# Linear response of a CASSCF state and the oscillator-strength sum rule

## Premises

**Student:** I have one multiconfigurational ground state and no excited states. How can it tell me excitation energies and intensities?

**Lecturer:** Drive it with a weak periodic field and find the poles and residues of its response. Take $N$ electrons, fixed nuclei and a nonrelativistic, spin-free Hamiltonian $H$ with multiplicative potentials, in atomic units. Until I say otherwise, the orthonormal orbital basis is finite and every operator is represented in it.

The orbitals fall into three classes, in this order: inactive (doubly occupied), active, and virtual (empty). The complete active space, or CAS, is spanned by all singlets obtained by distributing the remaining electrons over the active orbitals, and $P$ projects on it. The normalised reference $|0\rangle$ lies in the CAS, and its energy $E_0$ is stationary under changes of both the configuration coefficients and the orbitals. This defines a CAS self-consistent field (CASSCF) state. States $|n\rangle$ complete an orthonormal basis of the CAS, and $\langle X\rangle$ means $\langle0|X|0\rangle$.

Spin-free one-electron operators are linear combinations of $e_{pq}=\sum_s a^\dagger_{ps}a_{qs}$, where $s$ labels spin. We use natural orbitals, $\langle e_{pq}\rangle=n_p\delta_{pq}$, and assume $0<n_p<2$ for the active ones. The state is changed by orbital operators and state operators,

$$Q^\dagger_{pq}=e_{pq}\quad(p\text{ in a later class than }q),\qquad R_n^\dagger=|n\rangle\langle0|,$$

and by their adjoints.

**Student:** You have left out every $e_{pq}$ with both orbitals in the same class.

**Lecturer:** Those conserve the spin and the number of electrons in each class, so they commute with $P$. Their action on $|0\rangle$ is reproduced by the $R_n^\dagger$ and a constant, and I call them redundant.

Stationarity in the coefficients means $PH|0\rangle=E_0|0\rangle$. For any $Y$ commuting with $P$, this gives $\langle HY\rangle=E_0\langle Y\rangle=\langle YH\rangle$. Stationarity in the orbitals means $\langle[H,Q]\rangle=\langle[H,Q^\dagger]\rangle=0$. Together,

$$\langle[H,Y]\rangle=0\tag{1}$$

whenever $Y$ is a spin-free one-electron operator or commutes with $P$. Now take the expectation value of the Jacobi identity $[X,[H,Y]]=[Y,[H,X]]+[H,[X,Y]]$. If $X$ and $Y$ are both spin-free one-electron operators, or both commute with $P$, their commutator is of the same kind and (1) removes the last term. Under either condition,

$$\langle[X,[H,Y]]\rangle=\langle[Y,[H,X]]\rangle.\tag{2}$$

## The equation of motion

**Student:** The Schrödinger equation need not keep the state in CASSCF form once a field acts. What replaces it?

**Lecturer:** The time-dependent variational principle, which is our dynamical premise. Add a perturbation $F(t)B$, with $F$ real and $B$ Hermitian and spin-free. We require the action $\int L\,dt$, with

$$L=\langle\psi|\,i\partial_t-H-F(t)B\,|\psi\rangle,$$

to be stationary, at fixed end points, within the family

$$|\psi(t)\rangle=e^{i\kappa(t)}e^{i\sigma(t)}|0\rangle.$$

Here $\kappa$ is a Hermitian combination of the orbital operators and $\sigma$ one of the state operators, so $\psi$ stays normalised. An overall time-dependent phase adds a total derivative to $L$ and can be omitted.

List the operators as $O_j$: first all $Q^\dagger$ and $R^\dagger$, then their adjoints in the same order. With complex amplitudes $y$ and the column $\lambda=(y,y^*)$,

$$\Lambda=\kappa+\sigma=\sum_j\lambda_jO_j=\sum_j\lambda_j^*O_j^\dagger.$$

Linear response means keeping $\lambda$ to first order in $F$, which requires $L$ to second order in $\lambda$ and $F$ together.

**Student:** But $\kappa$ and $\sigma$ need not commute. You cannot merge the exponentials into $e^{i\Lambda}$.

**Lecturer:** We keep them apart. Apply $e^{-i\kappa}Xe^{i\kappa}=X+i[X,\kappa]+\tfrac12[\kappa,[X,\kappa]]+\dots$ first, and then the same expansion with $\sigma$. Through second order,

$$\begin{aligned}\langle\psi|X|\psi\rangle={}&\langle X\rangle+i\langle[X,\Lambda]\rangle+\tfrac12\langle[\kappa,[X,\kappa]]\rangle\\&+\tfrac12\langle[\sigma,[X,\sigma]]\rangle+\langle[\sigma,[X,\kappa]]\rangle.\end{aligned}\tag{3}$$

Define the gradient of an operator as the column

$$g_j(X)=\langle[O_j^\dagger,X]\rangle.$$

The first-order term in (3) is $-i\lambda^\dagger g(X)$, and for Hermitian $X$ it also equals $i\,g(X)^\dagger\lambda$. For $X=H$ it vanishes by (1), and the second-order terms are $\tfrac12\lambda^\dagger\mathbf E\lambda$ with the Hessian

$$\mathbf E_{jk}=\begin{cases}\langle[O_k,[H,O_j^\dagger]]\rangle,&j\text{ orbital, }k\text{ state},\\ \langle[O_j^\dagger,[H,O_k]]\rangle,&\text{otherwise}.\end{cases}\tag{4}$$

In both mixed blocks the orbital operator stands next to $H$, as it does in (3).

**Student:** That lopsided definition does not look Hermitian.

**Lecturer:** The complex conjugate of $\langle[O_j^\dagger,[H,O_k]]\rangle$ is $\langle[O_j,[H,O_k^\dagger]]\rangle$. For two operators of the same kind, (2) turns this into $\mathbf E_{kj}$. For a state index $j$ and an orbital index $k$, it is $\mathbf E_{kj}$ by the first line of (4). So $\mathbf E$ is Hermitian.

Next comes the time derivative. From $e^{-i\kappa}\partial_te^{i\kappa}=i\dot\kappa+\tfrac12[\kappa,\dot\kappa]+\dots$ and its counterpart for $\sigma$, we get through second order

$$\langle\psi|i\partial_t|\psi\rangle=-\langle\dot\Lambda\rangle+\tfrac i2\langle[\kappa,\dot\kappa]\rangle+\tfrac i2\langle[\sigma,\dot\sigma]\rangle+i\langle[\sigma,\dot\kappa]\rangle.$$

The first term is a total derivative. In the last one, write

$$[\sigma,\dot\kappa]=\tfrac12[\sigma,\dot\kappa]+\tfrac12[\kappa,\dot\sigma]+\tfrac12\partial_t[\sigma,\kappa].$$

Dropping total derivatives leaves $\tfrac i2\langle[\Lambda,\dot\Lambda]\rangle$. Without the terms independent of $\lambda$, the Lagrangian is therefore

$$L=\tfrac i2\lambda^\dagger\mathbf S\dot\lambda-\tfrac12\lambda^\dagger\mathbf E\lambda+iF\lambda^\dagger g(B),\qquad\mathbf S_{jk}=\langle[O_j^\dagger,O_k]\rangle.\tag{5}$$

**Student:** Is $\mathbf S$ an overlap matrix, then?

**Lecturer:** No, it is indefinite. Since $[e_{qp},e_{rs}]=\delta_{pr}e_{qs}-\delta_{qs}e_{rp}$, its orbital part is diagonal, with $n_q-n_p>0$ for $Q_{pq}^\dagger$ and the opposite value for $Q_{pq}$. The state part is diagonal with $+1$ for $R_n^\dagger$ and $-1$ for $R_n$. Mixed elements vanish, because an orbital operator changes the class populations and takes any CAS state to a vector orthogonal to the CAS. Thus $\mathbf S$ is nonsingular.

Replacing both operators in (4) by their adjoints conjugates the element, so the two matrices have the form

$$\mathbf E=\begin{pmatrix}\mathbf M&\mathbf K\\\mathbf K^*&\mathbf M^*\end{pmatrix},\qquad\mathbf S=\begin{pmatrix}\Sigma&0\\0&-\Sigma\end{pmatrix},$$

with $\Sigma$ diagonal and positive. If $\tau$ swaps the two halves of a column, then

$$\tau\mathbf E\tau=\mathbf E^*,\qquad\tau\mathbf S\tau=-\mathbf S^*.\tag{6}$$

**Student:** The column $\lambda$ contains both $y$ and $y^*$. Surely you cannot vary $\lambda^\dagger$ and hold $\lambda$ fixed.

**Lecturer:** We vary both. Because $\lambda^*=\tau\lambda$, and likewise for $\delta\lambda$, (6) gives $\lambda^\dagger\mathbf E\,\delta\lambda=\delta\lambda^\dagger\mathbf E\lambda$ and $\lambda^\dagger\mathbf S\,\delta\dot\lambda=-\delta\dot\lambda^\dagger\mathbf S\lambda$. After an integration by parts, the two variations of each quadratic term in (5) are equal, and

$$\delta\!\int L\,dt=\int\delta\lambda^\dagger\left[i\mathbf S\dot\lambda-\mathbf E\lambda+iFg(B)\right]dt.$$

The real and imaginary parts of $\delta y$ are independent, so every component of the bracket vanishes. Put $F=F_\omega e^{-i\omega t}+\text{c.c.}$ The driven solution has an $e^{-i\omega t}$ component $\lambda_\omega$ obeying the linear response equation

$$(\mathbf E-\omega\mathbf S)\lambda_\omega=iF_\omega\,g(B).\tag{7}$$

For a Hermitian, spin-free observable $A$, define the response function by writing the $e^{-i\omega t}$ component of its first-order change as $\langle\langle A;B\rangle\rangle_\omega F_\omega$. By (3) that component is $i\,g(A)^\dagger\lambda_\omega$. Wherever the matrix in (7) is invertible,

$$\boxed{\langle\langle A;B\rangle\rangle_\omega=-g(A)^\dagger(\mathbf E-\omega\mathbf S)^{-1}g(B).}\tag{8}$$

## Poles and residues

**Student:** The poles lie at the roots of $\mathbf Ev=\omega\mathbf Sv$. With an indefinite metric, why should they be real?

**Lecturer:** Stationarity alone does not make them real, but it does pair them. Conjugate the eigenvalue equation and use (6):

$$\mathbf E\,\tau v^*=-\omega^*\,\mathbf S\,\tau v^*.$$

Each root $\omega$ thus has a partner $-\omega^*$. For a single amplitude with $\Sigma=1$ and real $M$ and $K$, the roots obey $\omega^2=M^2-K^2$. They are imaginary when the Hessian eigenvalues $M+K$ and $M-K$ have opposite signs.

So add the premise that $\mathbf E$ is positive definite. Then $\mathbf E^{-1/2}\mathbf S\mathbf E^{-1/2}$ is Hermitian and nonsingular, and it has a complete orthogonal set of eigenvectors $u$ with real, nonzero eigenvalues $1/\omega$. Each $v=\mathbf E^{-1/2}u$ solves $\mathbf Ev=\omega\mathbf Sv$. The roots are therefore real and come in pairs $\pm\omega_k$, with $\omega_k>0$.

Since $v^\dagger\mathbf Ev=\omega\,v^\dagger\mathbf Sv$ is positive, $v^\dagger\mathbf Sv$ has the sign of $\omega$. Normalise the positive-frequency modes by $v_k^\dagger\mathbf Sv_l=\delta_{kl}$. Their partners $\bar v_k=\tau v_k^*$ then have norm $-1$. In this basis $\mathbf E-\omega\mathbf S$ is diagonal, with entries $\omega_k-\omega$ and $\omega_k+\omega$, so

$$(\mathbf E-\omega\mathbf S)^{-1}=\sum_k\left[\frac{v_kv_k^\dagger}{\omega_k-\omega}+\frac{\bar v_k\bar v_k^\dagger}{\omega_k+\omega}\right].$$

Define $B_k=v_k^\dagger g(B)$. A Hermitian $B$ has $\tau g(B)=-g(B)^*$, whence $\bar v_k^\dagger g(B)=-B_k^*$. Equation (8) becomes

$$\langle\langle A;B\rangle\rangle_\omega=-\sum_k\left[\frac{A_k^*B_k}{\omega_k-\omega}+\frac{A_kB_k^*}{\omega_k+\omega}\right].\tag{9}$$

We call the $\omega_k$ excitation energies and the $B_k$ transition moments.

## Two limits

**Student:** You have constructed no excited state. What entitles you to those names?

**Lecturer:** Make every orbital active, which is full configuration interaction (CI). No orbital operators remain. Let $|0\rangle$ be a nondegenerate lowest singlet, and choose the $|n\rangle$ as the other singlet eigenstates of $H$. Then (4) gives $\mathbf M_{nm}=(E_n-E_0)\delta_{nm}$ and $\mathbf K=0$, while $\Sigma$ is the unit matrix. Hence $\omega_n=E_n-E_0$ and $B_n=\langle n|B|0\rangle$, and (9) is the sum-over-states formula of first-order time-dependent perturbation theory for $H$ in that orbital basis.

**Student:** And with no active orbitals?

**Lecturer:** The CAS is one closed-shell determinant, and no state operators remain. Take real canonical Hartree–Fock orbitals with energies $\epsilon_p$, occupied $i,j$ and virtual $a,b$, and rescale to $Q_{ai}^\dagger=e_{ai}/\sqrt2$ so that $\Sigma$ is the unit matrix. Because $Q_{ai}|0\rangle=0$, the Slater–Condon rules reduce (4) to

$$\mathbf M_{ai,bj}=\langle Q_{ai}(H-E_0)Q_{bj}^\dagger\rangle=(\epsilon_a-\epsilon_i)\delta_{ab}\delta_{ij}+2(ai|bj)-(ab|ij),$$

$$\mathbf K_{ai,bj}=-\langle Q_{ai}Q_{bj}H\rangle=-2(ai|bj)+(aj|bi).$$

Here $(pq|rs)$ is the Coulomb integral between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. With these blocks, (7) is the singlet equation of time-dependent Hartree–Fock theory (TDHF). Reversing the sign of the lower half of $\lambda$ reverses the sign of $\mathbf K$ and leaves the roots unchanged.

## The sum rule

**Student:** The Thomas–Reiche–Kuhn sum rule follows from closure over the eigenstates of $H$. Between your two limits the modes are not eigenstates, and they need not span the many-electron space. Why should the rule survive?

**Lecturer:** Because the operators $O_j$ can imitate the dipole operator acting on the reference. Let $Z=\sum_iz_i$, and split it as $Z=Z'+Z''$, where $Z'$ connects different classes and $Z''$ is redundant. Then $Z'$ is a combination of orbital operators, and $\langle Z'\rangle=0$. Replace $Z''$ by

$$\sigma_Z=\sum_n\left(\langle n|Z''|0\rangle R_n^\dagger+\langle0|Z''|n\rangle R_n\right),$$

and define a column $\xi$ through the Hermitian operator

$$\tilde Z=Z'+\sigma_Z=\sum_j\xi_jO_j.$$

The remainder $D=Z-\tilde Z-\langle Z\rangle=Z''-\sigma_Z-\langle Z\rangle$ commutes with $P$. Since $Z''|0\rangle$ lies in the CAS, $D|0\rangle=0$ and $\langle0|D=0$. Consequently $\langle[D,Y]\rangle=0$ for any operator $Y$. I claim that

$$\mathbf S\xi=g(Z),\qquad\mathbf E\xi=g([H,Z]).\tag{10}$$

The first identity is immediate: $(\mathbf S\xi)_j=\langle[O_j^\dagger,\tilde Z]\rangle=\langle[O_j^\dagger,Z]\rangle$.

**Student:** The second is not. There $D$ sits inside a double commutator, where it does not act directly on $|0\rangle$.

**Lecturer:** Equation (2) moves it outside. If $j$ is a state index, (4) gives $(\mathbf E\xi)_j=\langle[O_j^\dagger,[H,\tilde Z]]\rangle$. This differs from the claimed value by $\langle[O_j^\dagger,[H,D]]\rangle$. Both $O_j^\dagger$ and $D$ commute with $P$, so the difference equals $\langle[D,[H,O_j^\dagger]]\rangle$, which is zero.

If $j$ is an orbital index, (4) gives

$$(\mathbf E\xi)_j=\langle[O_j^\dagger,[H,Z']]\rangle+\langle[\sigma_Z,[H,O_j^\dagger]]\rangle.$$

In the last term $\sigma_Z$ already stands outside, so it can be replaced by $Z''$, from which it differs by $D$ and a constant. Now $Z''$ and $O_j^\dagger$ are both one-electron operators, and (2) exchanges them. The two terms add up to $\langle[O_j^\dagger,[H,Z]]\rangle$, which proves (10).

Introduce the Hermitian velocity operator $\Pi=i[H,Z]$, so that $\mathbf E\xi=-i\,g(\Pi)$. Multiply from the left by $v_k^\dagger$, and use $v_k^\dagger\mathbf E=\omega_kv_k^\dagger\mathbf S$ together with the first identity in (10):

$$\Pi_k=i\omega_kZ_k.\tag{11}$$

Then evaluate $\xi^\dagger\mathbf E\xi$ in two ways. By (8), (9) and (11),

$$\xi^\dagger\mathbf E\xi=g(\Pi)^\dagger\mathbf E^{-1}g(\Pi)=\sum_k\frac{2|\Pi_k|^2}{\omega_k}=\sum_k2\omega_k|Z_k|^2.$$

Directly from (10), it equals $\langle[\tilde Z,[H,Z]]\rangle$, where the outer $\tilde Z$ can be replaced by $Z$. Therefore

$$\sum_k2\omega_k|Z_k|^2=\langle[Z,[H,Z]]\rangle.\tag{12}$$

**Student:** You have not used a complete basis anywhere, and I see no $N$.

**Lecturer:** Completeness is needed to evaluate the commutators. Finite matrices cannot satisfy $[z,p_z]=i$, since their commutator has zero trace. So take the limit of a complete orbital basis at fixed numbers of inactive and active orbitals. Assume that the expectation values exist and that the mode sums converge, with any continuum included as an integral.

The multiplicative potentials then commute with $Z$, and $[\tfrac12p^2,z]=-ip_z$. Thus $\Pi=\sum_ip_{z,i}$ is the total momentum, and $[Z,[H,Z]]=-i[Z,\Pi]=N$. Define the length and velocity oscillator strengths for polarisation along $z$ by

$$f_k^L=2\omega_k|Z_k|^2,\qquad f_k^V=\frac{2|\Pi_k|^2}{\omega_k}.$$

Equations (11) and (12) give

$$\boxed{f_k^L=f_k^V,\qquad\sum_kf_k^L=N.}\tag{13}$$

The same argument applies along the other two axes, and hence to the average over polarisations. It holds for any size of active space, given a stationary CASSCF reference, active occupations strictly between 0 and 2, a positive definite Hessian and a complete orbital basis.

## A model of the beryllium resonance line

**Student:** Show me a case with both kinds of operator and a complete basis, small enough to check by hand.

**Lecturer:** Model the $2s^2\,{}^1S\to2s2p\,{}^1P^\circ$ line of Be by confining the two valence electrons to a sphere of assumed radius $\rho$ = 2.5 bohr. The core contributes a constant, which we drop:

$$H=\frac{\hat l_1^2+\hat l_2^2}{2\rho^2}+\frac1{r_{12}},\qquad Z=\rho(\cos\theta_1+\cos\theta_2).$$

The spherical harmonics form a complete orbital basis for this model. Those with $l=0$ and $l=1$ stand for $2s$ and $2p$ and are active, and all others are virtual. With $\Delta=1/\rho^2$ and $U=1/\rho$, the $s$, $p$ and $d$ kinetic energies are $0$, $\Delta$ and $3\Delta$.

**Student:** Your electrons cannot move radially. Does the sum still come to 2?

**Lecturer:** No. Equations (11) and (12) hold, but the gradient of $z$ along the sphere has squared length $\sin^2\theta$, so $[Z,[H,Z]]=\sin^2\theta_1+\sin^2\theta_2$. An $S$ state has a uniform density, and the model's sum is $2N/3=4/3$.

Let $x$ be the cosine of the angle between the electrons, and let $\eta=\cos\theta_1+\cos\theta_2$. Normalised by averaging over both directions, the ${}^1S$ functions of $s^2$, $p^2$ and $d^2$ are

$$\Phi_0=1,\qquad\Phi_1=\sqrt3\,x,\qquad\Phi_2=\tfrac{\sqrt5}2(3x^2-1).$$

The $z$ components of the ${}^1P^\circ$ functions of $sp$ and $pd$ are

$$\chi_1=\sqrt{\tfrac32}\,\eta,\qquad\chi_2=\tfrac{\sqrt3}2\,\eta\,(3x-1).$$

The variable $x$ is uniform on $[-1,1]$, the average of $\eta^2$ at fixed $x$ is $\tfrac23(1+x)$, and $1/r_{12}=U/\sqrt{2-2x}$. Each matrix element is thus one integral over $x$. Writing $H_{lm}$ for elements between the $\Phi$ and $h_{lm}$ for those between the $\chi$,

$$H_{00}=U,\quad H_{01}=\frac U{\sqrt3},\quad H_{11}=2\Delta+\frac{7U}5,\quad H_{02}=\frac U{\sqrt5},\quad H_{12}=\frac{23U}{7\sqrt{15}},$$

$$h_{11}=\Delta+\frac{4U}3,\qquad h_{12}=\frac{8\sqrt2\,U}{15},\qquad h_{22}=4\Delta+\frac{32U}{21}.$$

The nonzero dipole elements between these two sets are

$$\langle\chi_1|Z|\Phi_0\rangle=\sqrt{\tfrac23}\,\rho,\qquad\langle\chi_1|Z|\Phi_1\rangle=\tfrac{\sqrt2}3\rho,$$

$$\langle\chi_2|Z|\Phi_1\rangle=\tfrac23\rho,\qquad\langle\chi_2|Z|\Phi_2\rangle=\tfrac2{\sqrt{15}}\rho.$$

The reference $|0\rangle=c_0\Phi_0+c_1\Phi_1$ is the lower eigenvector of $H$ in the space of $\Phi_0$ and $\Phi_1$. It has $E_0$ = 0.3069 hartree, $c_0$ = 0.9275 and $c_1$ = −0.3738. The occupations, $2c_0^2$ for $s$ and $2c_1^2/3$ for each $p$ orbital, lie between 0 and 2.

**Student:** You have not optimised the orbitals, and you have infinitely many virtual ones.

**Lecturer:** Symmetry settles both points. Every orbital operator changes $l$ and so has no scalar part, which makes $\langle[H,Q]\rangle$ vanish in an $S$ state. Also, $\mathbf E$ and $\mathbf S$ split into symmetry blocks, and $g(Z)$ lies in the block of odd-parity vector operators along $z$. By the triangle rule, the one such operator from an active to a virtual shell is the $p\to d$ part of $Z$, written $Z_{dp}$. The one CAS state of that symmetry is $\chi_1$. The block is therefore spanned by

$$R^\dagger=|\chi_1\rangle\langle0|,\qquad Q^\dagger=\frac{3Z_{dp}}{2\rho c_1},$$

and their adjoints. The scaling gives $Q^\dagger|0\rangle=\chi_2$, and with $Q|0\rangle=0$ it makes $\Sigma$ the unit matrix.

Now evaluate (4). We have $Q\chi_1=0$, and $Q^\dagger\chi_1$ is an $sd$ function with no $S$ component, so the mixed elements are $\mathbf M_{12}=h_{12}$ and $\mathbf K_{12}=0$. By the dipole elements, the $S$ components of $Q\chi_2$ and $Q^\dagger\chi_2$ are $\Phi_1/c_1$ and $3\Phi_2/(\sqrt{15}\,c_1)$. These determine $\mathbf M_{22}=h_{22}-\langle\chi_2|Q^\dagger H|0\rangle$ and $\mathbf K_{22}=-\langle\chi_2|QH|0\rangle$. Using $\langle\Phi_1|H|0\rangle=E_0c_1$,

$$\mathbf M=\begin{pmatrix}h_{11}-E_0&h_{12}\\h_{12}&h_{22}-E_0\end{pmatrix},\qquad\mathbf K=-\frac{3(c_0H_{02}+c_1H_{12})}{\sqrt{15}\,c_1}\begin{pmatrix}0&0\\0&1\end{pmatrix}.$$

The smallest eigenvalue of this block of $\mathbf E$ is 0.240 hartree, so the block is positive definite.

The gradients are $g(Z)=(d,-d)$ and $-i\,g(\Pi)=(w,w)$. The repulsion commutes with $Z$, so $w$ follows from $d$ on multiplying each dipole element by the corresponding difference of kinetic energies:

$$d=\rho\begin{pmatrix}\sqrt{2/3}\,c_0+\sqrt2\,c_1/3\\2c_1/3\end{pmatrix},\qquad w=\rho\Delta\begin{pmatrix}\sqrt{2/3}\,c_0-\sqrt2\,c_1/3\\4c_1/3\end{pmatrix}.$$

Write a mode as $v=(\alpha,\beta)$. Adding and subtracting the two halves of the eigenvalue equation gives

$$(\mathbf M+\mathbf K)(\alpha+\beta)=\omega(\alpha-\beta),\qquad(\mathbf M-\mathbf K)(\alpha-\beta)=\omega(\alpha+\beta).$$

So $\omega^2$ is an eigenvalue of $(\mathbf M+\mathbf K)(\mathbf M-\mathbf K)$, with eigenvector $\alpha-\beta$. With the normalisation $(\alpha+\beta)\cdot(\alpha-\beta)=1$,

$$f^L=2\omega\,[d\cdot(\alpha-\beta)]^2,\qquad f^V=\frac2\omega\,[w\cdot(\alpha+\beta)]^2.$$

Each is also the polarisation-averaged strength summed over the three components of the $P$ level.

**Student:** I want to see what happens when either kind of operator is taken away.

**Lecturer:** Deleting $Q$ freezes the orbitals and leaves full CI in the four active orbitals. Then $\omega=\mathbf M_{11}$, $f^L=2\omega d_1^2$ and $f^V=2w_1^2/\omega$.

For TDHF the reference is $\Phi_0$ and the excitation is $s\to p_z$. Here $\epsilon_a-\epsilon_i=\Delta+2U/3$, $(ai|ai)=U/3$ and $(aa|ii)=U$, so $M=\Delta+U/3$ and $K=-U/3$. With $d=\sqrt{2/3}\,\rho$ and $w=\Delta d$, the mode equations give $\omega^2=\Delta(\Delta+2U/3)$, $f^L=2(M+K)d^2$ and $f^V=2w^2/(M+K)$.

| Response | $\omega$ (eV) | $f^L$ | $f^V$ |
|---|---|---|---|
| CASSCF, lower root | 6.89 | 1.33246 | 1.33246 |
| CASSCF, upper root | 29.2 | 0.00087 | 0.00087 |
| Frozen orbitals | 10.5 | 1.63105 | 0.72170 |
| TDHF | 7.11 | 1.33333 | 1.33333 |

**Student:** So with frozen orbitals the length form exceeds $4/3$ and the velocity form falls below it, even though the ground state is the same CASSCF state.

**Lecturer:** Yes. Without $Q$, the part $Z'$ of the dipole operator has no representative among the $O_j$, and the proof of (10) loses its first step. TDHF keeps its orbital operators and satisfies both (11) and (12), as the full CASSCF response does.

Deleting $Q$ breaks the sum rule at other radii too, as you can see from the strengths plotted against $\rho$ with the same $2s$ and $2p$ active space; the table corresponds to $\rho$ = 2.5 bohr. The two CASSCF roots together give $4/3$ at every radius, in either form. With frozen orbitals, $f^L$ lies above that value and $f^V$ below it, and the gap widens as the sphere grows and the repulsion gains on the kinetic energy.

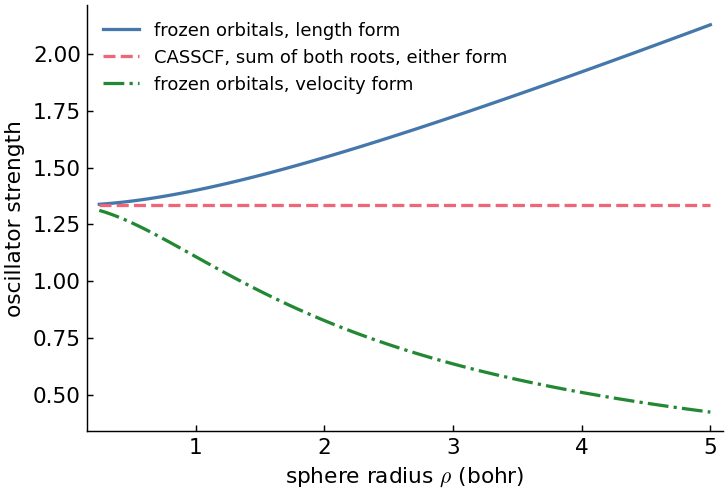

In the lower CASSCF mode, the $2s2p$ state operator carries a share $\alpha_1^2-\beta_1^2$ = 0.84 of the norm, which identifies it as the resonance line. For the assumed radius, the model places that line at 6.89 eV, with strength 1.33246 in both forms. The upper root adds 0.00087, and the total of 1.33333 is the $4/3$ required by (12).